# Linear-response dissipation in slow growth

## 1. Premises and conventions

I want the mean work done when a classical system is switched from one Hamiltonian to another in a long but finite time $\tau$, and from it the bias of free-energy estimates built on that work. I work at fixed volume and temperature, in mass-weighted coordinates $q$ and momenta $p$, with

$$H_\lambda=\tfrac12|p|^2+V_\lambda(q),\qquad X=\frac{\partial H_\lambda}{\partial\lambda},\qquad 0\le\lambda\le1 .$$

With $\beta=1/k_BT$, the canonical density is $\rho_\lambda=e^{-\beta H_\lambda}/Z_\lambda$ and the free energy is $F(\lambda)=-k_BT\ln Z_\lambda$. I write $\langle Y\rangle_\lambda$ for the average of an observable $Y$ over $\rho_\lambda$, and $\delta X=X-\langle X\rangle_\lambda$. An observable may depend on $\lambda$ explicitly, and I call it *centred* if $\langle Y\rangle_\lambda=0$ for every $\lambda$. The average over the driven trajectories at time $t$ is $E_t[Y]$, with any explicit $\lambda$ in $Y$ set to $\lambda(t)$.

**P1, dynamics.** The system obeys the Langevin equations with a constant damping rate $\gamma>0$,

$$dq=p\,dt,\qquad dp=-\nabla V_\lambda\,dt-\gamma p\,dt+\sqrt{2\gamma k_BT}\,dw ,$$

where the components of $w$ are independent standard Wiener processes. Their generator is

$$L_\lambda=p\cdot\nabla_q-\nabla V_\lambda\cdot\nabla_p-\gamma\,p\cdot\nabla_p+\gamma k_BT\,\nabla_p^2 ,$$

and Itô's formula gives

$$\frac{d}{dt}E_t[Y]=E_t[L_\lambda Y]+\dot\lambda\,E_t[\partial_\lambda Y].\tag{1}$$

**P2, schedule.** The parameter follows $\lambda(t)=\Lambda(t/\tau)$, where the shape $\Lambda(x)$ is twice continuously differentiable on $0\le x\le1$. Slow driving means $\tau\to\infty$ at fixed shape and fixed system. Each run starts from a state drawn from $\rho_{\lambda(0)}$.

**P3, regularity.** $Z_\lambda$ is finite and $V_\lambda$ is smooth. Averages may be differentiated under the integral sign and integrated by parts over phase space without boundary terms. Averages over a time interval of fixed length depend continuously on the schedule in that interval.

**P4, loss of memory.** Let $P_{s,t}Y$ be the expected value of $Y$ at time $t$ in the driven dynamics, regarded as a function of the phase point at the earlier time $s$. For each centred observable used below I require

$$\left|\langle\delta X\;P_{s,t}Y\rangle_{\lambda(s)}\right|\le K_Y\,e^{-(t-s)/t_c},\tag{2}$$

with constants $K_Y$ and $t_c$ that are independent of $s$, $t$ and, for large $\tau$, of $\tau$. At frozen $\lambda$ the propagator is $e^{(t-s)L_\lambda}$. I require that $e^{uL_\lambda}Y$ tend to zero as $u\to\infty$, and that

$$GY=\int_0^\infty e^{uL_\lambda}Y\,du\tag{3}$$

converge to a function that is smooth in $\lambda$.

I count work as positive when it is done on the system. Along one trajectory it is the energy change caused by the change of the parameter,

$$W=\int_0^\tau\dot\lambda\,X\,dt .$$

Its mean over trajectories is $\langle W\rangle$, without a subscript. The dissipated work is $W_{\rm diss}=\langle W\rangle-[F(\lambda(\tau))-F(\lambda(0))]$.

## 2. Three equilibrium identities

The first identity says that the frozen dynamics leaves $\rho_\lambda$ invariant:

$$\langle L_\lambda Y\rangle_\lambda=0 .\tag{4}$$

The first two terms of $L_\lambda$ generate the Hamiltonian flow, which conserves $H_\lambda$ and phase-space volume, so their average vanishes. For the other two I integrate by parts with $\nabla_p\rho_\lambda=-\beta p\rho_\lambda$. This gives $k_BT\langle\nabla_p^2Y\rangle_\lambda=\langle p\cdot\nabla_pY\rangle_\lambda$, so they cancel.

The second describes how equilibrium shifts with $\lambda$. Differentiating $Z_\lambda$ gives $dF/d\lambda=\langle X\rangle_\lambda$. Since $\rho_\lambda=e^{\beta(F-H_\lambda)}$, it follows that $\partial_\lambda\rho_\lambda=-\beta\,\delta X\,\rho_\lambda$, and therefore

$$\frac{d}{d\lambda}\langle Y\rangle_\lambda=\langle\partial_\lambda Y\rangle_\lambda-\beta\langle\delta X\,Y\rangle_\lambda .\tag{5}$$

The third concerns $G$. Applying $L_\lambda$ to the integrand of (3) turns it into its own derivative with respect to $u$. The upper limit contributes nothing by P4, so for centred $Y$

$$L_\lambda GY=GL_\lambda Y=-Y,\qquad\langle GY\rangle_\lambda=0 .\tag{6}$$

The last equality holds because, by (4), the frozen evolution does not change the equilibrium mean of $Y$, which is zero.

## 3. The lag behind equilibrium

From $dF/d\lambda=\langle X\rangle_\lambda$, the free-energy change is $\int_0^\tau\dot\lambda\,\langle X\rangle_{\lambda(t)}\,dt$. Subtracting it from the mean work leaves

$$W_{\rm diss}=\int_0^\tau\dot\lambda\,E_t[\delta X]\,dt .\tag{7}$$

My task is thus to find how far the mean of a centred observable is pulled away from zero by the driving.

I fix $t$, take a centred $Y$ with its explicit parameter held at $\lambda(t)$, and define for $0\le s\le t$

$$f(s)=\langle P_{s,t}Y\rangle_{\lambda(s)} .$$

This is the mean of $Y$ at time $t$ in a process that is put into equilibrium at time $s$ and driven from then on. At $s=0$ that is the actual process, by P2, so $f(0)=E_t[Y]$. At $s=t$ no evolution has taken place, so $f(t)=\langle Y\rangle_{\lambda(t)}=0$.

The backward Kolmogorov equation for the Markov process of P1 reads $\partial_sP_{s,t}Y=-L_{\lambda(s)}P_{s,t}Y$. Together with the derivative of $\rho_\lambda$ it gives

$$f'(s)=-\langle L_{\lambda(s)}P_{s,t}Y\rangle_{\lambda(s)}-\beta\dot\lambda(s)\,\langle\delta X\,P_{s,t}Y\rangle_{\lambda(s)} .$$

The first term vanishes by (4). Integrating the second from $0$ to $t$, I obtain

$$E_t[Y]=\beta\int_0^t\dot\lambda(s)\,\langle\delta X\,P_{s,t}Y\rangle_{\lambda(s)}\,ds .\tag{8}$$

No expansion has entered, so (8) holds at any switching speed. I draw two consequences from it.

The first is a bound. Since $\dot\lambda=\Lambda'/\tau$, inserting (2) and extending the integral of the exponential to infinity gives

$$|E_t[Y]|\le\frac{\beta K_Y\,t_c\max|\Lambda'|}{\tau}\qquad(0\le t\le\tau).\tag{9}$$

The second is a limit. I put $t=x\tau$ with fixed $x>0$ and use the delay $u=t-s$ as the integration variable:

$$\tau E_{x\tau}[Y]=\beta\int_0^{x\tau}\Lambda'\!\left(x-\frac u\tau\right)\langle\delta X\,P_{t-u,t}Y\rangle_{\lambda(t-u)}\,du .$$

At fixed $u$, the parameter changes by at most $u\max|\Lambda'|/\tau$ between $t-u$ and $t$. By P3 the integrand therefore tends to its frozen value $\Lambda'(x)\langle\delta X\,e^{uL_\lambda}Y\rangle_\lambda$ at $\lambda=\Lambda(x)$. By (2) it is bounded by an integrable exponential that does not depend on $\tau$. The dominated convergence theorem then yields

$$\lim_{\tau\to\infty}\tau E_{x\tau}[Y]=\beta\,\Lambda'(x)\,\langle\delta X\,GY\rangle_{\Lambda(x)} .\tag{10}$$

This is the linear response: to leading order the lag is proportional to the instantaneous speed $\dot\lambda$, with a coefficient computed in equilibrium.

## 4. The friction coefficient

I now take $Y=\delta X$ and define $\phi=G\,\delta X$. The function $\langle\delta X\,e^{uL_\lambda}\delta X\rangle_\lambda$ is the equilibrium autocorrelation $\langle\delta X(0)\,\delta X(u)\rangle_\lambda$, evaluated at frozen $\lambda$ with the thermostat of P1 acting. The coefficient in (10) is therefore

$$\zeta(\lambda)=\beta\langle\delta X\,\phi\rangle_\lambda=\beta\int_0^\infty\langle\delta X(0)\,\delta X(u)\rangle_\lambda\,du .\tag{11}$$

It has the dimension of energy times time. In the variable $x$, equation (7) reads $\tau W_{\rm diss}=\int_0^1\Lambda'(x)\,\tau E_{x\tau}[\delta X]\,dx$. The bound (9) lets me take the limit under this integral, and (10) gives

$$\lim_{\tau\to\infty}\tau W_{\rm diss}=A,\qquad A=\int_0^1\zeta(\Lambda)\,\Lambda'^2\,dx .\tag{12}$$

Returning to the time variable, $A/\tau=\int_0^\tau\zeta\dot\lambda^2\,dt$.

To find the sign of $\zeta$ I apply the generator to $\phi^2$. The product rule gives $L_\lambda\phi^2=2\phi L_\lambda\phi+2\gamma k_BT|\nabla_p\phi|^2$. The left side averages to zero by (4), and $L_\lambda\phi=-\delta X$ by (6). Hence

$$\zeta=\gamma\,\langle|\nabla_p\phi|^2\rangle_\lambda\ge0 ,$$

so $A$ is non-negative for every shape of the schedule.

## 5. The remainder

To know what survives once the $1/\tau$ term is cancelled, I need the next order. The function $\phi$ is centred by (6), so the left side of (5) vanishes for $Y=\phi$. This gives $\langle\partial_\lambda\phi\rangle_\lambda=\beta\langle\delta X\,\phi\rangle_\lambda=\zeta$, and therefore

$$\psi=\partial_\lambda\phi-\zeta$$

is centred too. I write (1) for $Y=\phi$, use $L_\lambda\phi=-\delta X$, and solve for the lag:

$$E_t[\delta X]=\zeta\dot\lambda+\dot\lambda\,E_t[\psi]-\frac{d}{dt}E_t[\phi].$$

I insert this in (7) and integrate the last term by parts. The boundary term at $t=0$ vanishes because the run starts in equilibrium, where $E_0[\phi]=0$. The result is

$$W_{\rm diss}=\int_0^\tau\zeta\dot\lambda^2\,dt+\int_0^\tau\dot\lambda^2E_t[\psi]\,dt+\int_0^\tau\ddot\lambda\,E_t[\phi]\,dt-\dot\lambda(\tau)\,E_\tau[\phi].\tag{13}$$

Now I count powers. Both $\dot\lambda^2$ and $\ddot\lambda$ are of order $\tau^{-2}$, the means of $\psi$ and $\phi$ are of order $\tau^{-1}$ by (9), and each integral runs over a time $\tau$. The second and third terms are thus of order $\tau^{-2}$. So is the last, a product of two factors of order $\tau^{-1}$. Under P1 to P4 I have shown that

$$\boxed{W_{\rm diss}=\int_0^\tau\zeta(\lambda)\,\dot\lambda^2\,dt+O(\tau^{-2})}\tag{14}$$

with $\zeta$ given by (11).

The coefficient of $\tau^{-2}$ follows from (10), applied to $\phi$ and $\psi$. I define

$$\zeta_1=\beta\langle\delta X\,G\phi\rangle_\lambda,\qquad\eta=\beta\langle\delta X\,G\psi\rangle_\lambda .$$

Since $G\phi=G^2\delta X$, and the double integral over two delays depends on their sum, $\zeta_1$ is the first moment $\beta\int_0^\infty u\,\langle\delta X(0)\,\delta X(u)\rangle_\lambda\,du$. By dominated convergence again, $\tau^2$ times the last three terms of (13) tends to

$$\int_0^1\left(\eta\,\Lambda'^3+\zeta_1\,\Lambda'\Lambda''\right)dx-\left(\zeta_1\Lambda'^2\right)_{x=1}.$$

With $\Lambda'\Lambda''=\tfrac12(\Lambda'^2)'$, one more integration by parts gives

$$\int_0^1\zeta_1\Lambda'\Lambda''\,dx=\tfrac12\left[\zeta_1\Lambda'^2\right]_{x=0}^{x=1}-\tfrac12\int_0^1\frac{d\zeta_1}{d\lambda}\,\Lambda'^3\,dx .$$

Collecting the integrals and the end-point terms separately, I arrive at

$$W_{\rm diss}=\frac A\tau+\frac{B_{\rm odd}+B_{\rm even}}{\tau^2}+o(\tau^{-2}),\tag{15}$$

where

$$B_{\rm odd}=\int_0^1\chi(\Lambda)\,\Lambda'^3\,dx,\qquad\chi=\eta-\frac12\frac{d\zeta_1}{d\lambda},\tag{16}$$

$$B_{\rm even}=-\tfrac12\left[\left(\zeta_1\Lambda'^2\right)_{x=0}+\left(\zeta_1\Lambda'^2\right)_{x=1}\right].\tag{17}$$

## 6. Forward and reverse switching

Let the forward schedule run from $\Lambda(0)=0$ to $\Lambda(1)=1$, and let $\Delta F=F(1)-F(0)$. I define the reverse process by the mirrored shape $\Lambda_R(x)=\Lambda(1-x)$, with the same duration and the same damping rate, started from equilibrium at $\lambda=1$. Its work $W_R$ is again work done on the system, and its free-energy change is $-\Delta F$. Sections 3 to 5 made no use of the direction of the schedule, so (15) applies to it.

The reverse process passes through each value of $\lambda$ at the opposite velocity, because $\Lambda_R'(x)=-\Lambda'(1-x)$. The functions $\zeta$, $\zeta_1$ and $\chi$ are equilibrium properties at that $\lambda$ and are the same in both directions. Substituting $x\to1-x$, I find that $A$ is unchanged, being quadratic in the velocity, while $B_{\rm odd}$ changes sign, being cubic. In $B_{\rm even}$ the two end points trade places, which leaves it unchanged. With the coefficients of the forward schedule,

$$\langle W_F\rangle=\Delta F+\frac A\tau+\frac{B_{\rm even}+B_{\rm odd}}{\tau^2}+o(\tau^{-2}),\tag{18}$$

$$\langle W_R\rangle=-\Delta F+\frac A\tau+\frac{B_{\rm even}-B_{\rm odd}}{\tau^2}+o(\tau^{-2}).\tag{19}$$

By the bias of an estimate I mean its expectation value minus $\Delta F$. The estimate $W_F$ has the leading bias $+A/\tau$, and the estimate $-W_R$ has the leading bias $-A/\tau$. Averaging either over independent runs leaves its expectation value, and hence its bias, unchanged. Half the difference of (18) and (19) is

$$\boxed{\frac{\langle W_F\rangle-\langle W_R\rangle}{2}=\Delta F+\frac{B_{\rm odd}}{\tau^2}+o(\tau^{-2})}\tag{20}$$

The $1/\tau$ bias has cancelled, and the end-point term has cancelled with it. Half the sum is

$$\frac{\langle W_F\rangle+\langle W_R\rangle}{2}=\frac A\tau+\frac{B_{\rm even}}{\tau^2}+o(\tau^{-2}),$$

so the same two sets of runs give the leading dissipation without knowledge of $\Delta F$. The equal durations matter: with durations $\tau_F$ and $\tau_R$, the half-difference retains the term $\tfrac12A\,(1/\tau_F-1/\tau_R)$.

## 7. The Frenkel–Ladd path for a harmonic crystal

The Frenkel–Ladd path joins an Einstein crystal, in which every atom is tied to its lattice site by a spring of angular frequency $\omega_E$, to the crystal of interest. I put the Einstein crystal at $\lambda=0$:

$$V_\lambda=(1-\lambda)\,\tfrac12\omega_E^2|q|^2+\lambda V_{\rm cr}(q).$$

Here $q$ collects the mass-weighted displacements of $N$ identical atoms. I hold the centre of mass fixed and take $V_{\rm cr}$ to be a positive-definite quadratic form in the remaining $3N-3$ coordinates, with the static lattice energy as the zero of energy.

An orthogonal transformation to the normal modes of $V_{\rm cr}$ leaves the Einstein term, the damping and the noise unchanged in form. The modes are therefore independent at every $\lambda$. Cross-correlations of centred observables of different modes vanish, so $\zeta$, $\zeta_1$ and $\chi$ are sums over modes, as is $\Delta F$.

For one mode of crystal frequency $\omega$, now with scalar $q$ and $p$,

$$H_\lambda=\tfrac12p^2+\tfrac12\kappa q^2,\qquad\kappa=\omega_E^2+\lambda D,\qquad D=\omega^2-\omega_E^2,\qquad X=\tfrac12Dq^2 .$$

Equipartition gives $\langle X\rangle_\lambda=Dk_BT/2\kappa$, and integration over $\lambda$ gives

$$\Delta F=k_BT\ln(\omega/\omega_E).\tag{21}$$

### The coefficients of one mode

I introduce three centred observables,

$$a=q^2-\frac{k_BT}{\kappa},\qquad b=qp,\qquad c=p^2-k_BT ,$$

so that $\delta X=\tfrac12Da$. The generator maps them into one another:

$$L_\lambda a=2b,\qquad L_\lambda b=c-\kappa a-\gamma b,\qquad L_\lambda c=-2\kappa b-2\gamma c .$$

I apply $G$ to these relations and use (6). The first gives $Gb$. The combination $L_\lambda(c+\kappa a)=-2\gamma c$ gives $Gc$. The second relation then gives $\kappa\,Ga=b+Gc-\gamma\,Gb$. Altogether,

$$Gb=-\frac a2,\qquad Gc=\frac{c+\kappa a}{2\gamma},\qquad Ga=\theta a+\frac b\kappa+\frac{c}{2\gamma\kappa},\qquad\theta=\frac1{2\gamma}+\frac{\gamma}{2\kappa}.\tag{22}$$

In equilibrium $q$ and $p$ are independent Gaussian variables, so $\langle a^2\rangle_\lambda=2(k_BT/\kappa)^2$ and $\langle ab\rangle_\lambda=\langle ac\rangle_\lambda=0$. This gives me a rule: for any linear combination $Y$ of $a$, $b$ and $c$, the quantity $\beta\langle\delta X\,Y\rangle_\lambda$ equals $k_BTD/\kappa^2$ times the coefficient of $a$ in $Y$.

In $\phi=\tfrac12D\,Ga$ that coefficient is $\tfrac12D\theta$, so

$$\zeta=\frac{k_BTD^2}{4\kappa^2}\left(\frac1\gamma+\frac\gamma\kappa\right).\tag{23}$$

This equals $\beta\langle\delta X^2\rangle_\lambda\,\theta$, which identifies $\theta$ as the integrated correlation time of $X$.

Applying (22) a second time, I find that the coefficient of $a$ in $G\phi$ is $\tfrac12D\,[\theta^2-1/(2\kappa)+1/(4\gamma^2)]$. The cross term of $\theta^2$ cancels $1/(2\kappa)$, leaving

$$\zeta_1=\frac{k_BTD^2}{8\kappa^2}\left(\frac2{\gamma^2}+\frac{\gamma^2}{\kappa^2}\right).\tag{24}$$

For $\psi$ I differentiate $\phi$ with $\partial_\lambda=D\,\partial_\kappa$. The derivative of $a$ itself produces the constant $\zeta$, which the definition of $\psi$ removes, and the derivatives of the coefficients produce

$$\psi=-\frac{D^2}{2\kappa^2}\left(\frac\gamma2\,a+b+\frac c{2\gamma}\right).$$

By (22), the coefficient of $a$ in $G\psi$ is $-(D^2/2\kappa^2)\,[\gamma\theta/2-1/2+\kappa/(4\gamma^2)]$. The rule and the derivative of (24) give

$$\eta=-\frac{k_BTD^3}{8\kappa^4}\left(\frac{\gamma^2}\kappa-1+\frac\kappa{\gamma^2}\right),\qquad\frac12\frac{d\zeta_1}{d\lambda}=-\frac{k_BTD^3}{4\kappa^4}\left(\frac{\gamma^2}\kappa+\frac\kappa{\gamma^2}\right),$$

and their difference is

$$\chi=\frac{k_BTD^3}{8\kappa^4}\left(\frac{\gamma^2}\kappa+1+\frac\kappa{\gamma^2}\right).\tag{25}$$

### Checking the loss of memory

The equations of motion are linear. The phase point at time $t$ is therefore $q(s)\,(g,\dot g)$ plus terms independent of $q(s)$, where $g(t)$ solves $\ddot g+\gamma\dot g+\kappa(t)\,g=0$ with $g(s)=1$ and $\dot g(s)=0$. For $Y$ built from $a$, $b$ and $c$, the covariance in (2) is then a quadratic form in $g$ and $\dot g$. I bound it with the positive-definite form

$$Q=\tfrac12\left(\dot g+\tfrac12\gamma g\right)^2+\left(\tfrac12\kappa+\tfrac18\gamma^2\right)g^2 ,$$

whose derivative along the solution is

$$\dot Q=-\tfrac12\gamma\dot g^2-\tfrac12(\gamma\kappa-\dot\kappa)\,g^2 .$$

The stiffness $\kappa$ stays between $\omega_E^2$ and $\omega^2$, both positive. Once $\tau$ is long enough that $|\dot\kappa|/\gamma\kappa\le1/2$, it follows that $\dot Q\le-Q/t_c$ for some $t_c$ independent of $\tau$, which proves (2). At frozen $\lambda$ the same estimate holds for any initial values of $g$ and $\dot g$, so the integral (3) converges for these observables.

### The linear schedule

For $\Lambda(x)=x$ I have $\Lambda'=1$ and $d\lambda=d\kappa/D$. The integrals (12) and (16) become integrals of powers of $\kappa$ from $\omega_E^2$ to $\omega^2$, and (17) needs (24) at the two ends. Per mode,

$$A=\frac{k_BTD}{4}\left[\frac{\omega_E^{-2}-\omega^{-2}}{\gamma}+\frac\gamma2\left(\omega_E^{-4}-\omega^{-4}\right)\right],\tag{26}$$

$$B_{\rm odd}=\frac{k_BTD^2}{8}\left[\frac{\omega_E^{-4}-\omega^{-4}}{2\gamma^2}+\frac{\omega_E^{-6}-\omega^{-6}}{3}+\frac{\gamma^2}4\left(\omega_E^{-8}-\omega^{-8}\right)\right],\tag{27}$$

$$B_{\rm even}=-\frac{k_BTD^2}{16}\left[\frac2{\gamma^2}\left(\omega_E^{-4}+\omega^{-4}\right)+\gamma^2\left(\omega_E^{-8}+\omega^{-8}\right)\right].\tag{28}$$

Every term of (27) has the sign of $\omega-\omega_E$. A single mode with $\omega\ne\omega_E$ thus has $B_{\rm odd}\ne0$, which shows that the cancellation in (20) does not in general extend to second order.

## 8. Illustration: a model of bcc iron at 1200 K

I model bcc iron as a classical harmonic crystal with a Debye spectrum, which I assume to hold at $T$ = 1200 K, where $k_BT$ = 103 meV. The compiled Debye temperature is $\Theta_D$ = 470 K (Wikipedia; temperature not stated), so $\omega_D=k_B\Theta_D/\hbar$ = 61.5 ps$^{-1}$. I assume a damping rate $\gamma$ = 10 ps$^{-1}$. To represent the lowest frequency of a finite periodic cell I cut the spectrum off at $r\omega_D$, with an assumed ratio $r$ = 0.1. The numbers below are those of this model.

I quote energies per atom, meaning per three modes. A single-mode quantity $y(\omega)$ then contributes

$$y_{\rm atom}=\frac{9}{\omega_D^3\,(1-r^3)}\int_{r\omega_D}^{\omega_D}y(\omega)\,\omega^2\,d\omega .\tag{29}$$

The cutoff is needed: as $\omega\to0$, (26) approaches $k_BT\gamma\omega_E^2/8\omega^4$, and the integral for $A$ would diverge at $r=0$.

I choose the Einstein frequency so that the two ends of the path have the same mean-square displacement. By equipartition, $\omega_E^{-2}$ must then equal the mean of $\omega^{-2}$ over the spectrum, which gives

$$\omega_E^2=\tfrac13\,\omega_D^2\,(1+r+r^2).$$

Thus $\omega_E$ = 37.4 ps$^{-1}$. With an atomic mass $m$ = 55.845 amu, the spring constant is $m\omega_E^2$ = 8.11 eV/Å$^2$. Inserting (21) in (29), I obtain the free energy of the model crystal relative to the Einstein crystal,

$$\Delta F_{\rm atom}=3k_BT\left[\ln\frac{\omega_D}{\omega_E}-\frac13-\frac{r^3\ln r}{1-r^3}\right],$$

which is 51.5 meV.

The friction coefficient per atom, from (23) and (29), is 7.37 meV ps at $\lambda=0$, 3.60 meV ps at $\lambda=1/2$ and 45.4 meV ps at $\lambda=1$. For the linear schedule, (26) to (29) give, per atom:

- $A$ = 5.75 meV ps
- $B_{\rm odd}$ = −1.26 meV ps$^2$
- $B_{\rm even}$ = −2.41 meV ps$^2$

The negative sign of $B_{\rm odd}$ means that the modes softer than $\omega_E$ outweigh the stiffer ones in that coefficient.

The shortest switch I consider lasts 100 ps. For it, the largest value of $|\dot\kappa|/\gamma\kappa$ over all modes and all $\lambda$ is 0.036, below the value $1/2$ used in the proof of (2). The table lists the biases from (18) to (20) through order $\tau^{-2}$, in meV per atom, beside the linear-response term.

| $\tau$ (ps) | $A/\tau$ | Bias of $W_F$ | Bias of $-W_R$ | Bias of $(W_F-W_R)/2$ |
|---|---|---|---|---|
| 100 | 0.05753 | 0.05717 | −0.05742 | −1.26 × 10⁻⁴ |
| 200 | 0.02877 | 0.02868 | −0.02874 | −3.15 × 10⁻⁵ |
| 400 | 0.01438 | 0.01436 | −0.01438 | −7.87 × 10⁻⁶ |

The expectation value of the forward estimate lies above $\Delta F$, and that of the reverse estimate below it. Doubling the switching time halves the leading one-way bias and divides the leading bias of the half-difference by four.

At $\tau$ = 100 ps the two leading biases differ in magnitude by the factor $A\tau/|B_{\rm odd}|$ = 460. A forward and a reverse switch together take 200 ps of switching time. To bring its leading bias down to that of this pair, a one-way switch of the model crystal would have to last $A\tau^2/|B_{\rm odd}|$ = 46 ns.

The switching time $\tau$ is varied in the plot, which shows on logarithmic axes the magnitudes of the biases (18) to (20) through order $\tau^{-2}$, for the linear schedule at $T$ = 1200 K, $\gamma$ = 10 ps$^{-1}$ and $r$ = 0.1. The two one-way curves coincide on this scale and fall as $1/\tau$, while the bias of the half-difference falls as $1/\tau^2$. The horizontal line marks the bias of a pair of 100 ps switches, which the one-way curves reach only at the vertical line, at 46 ns.

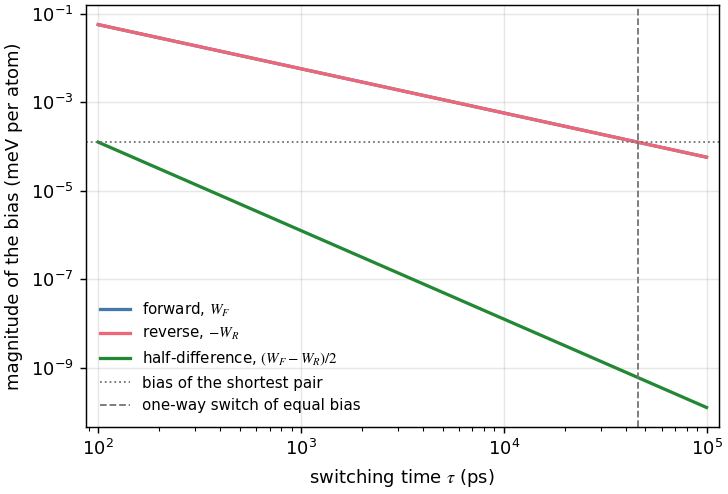

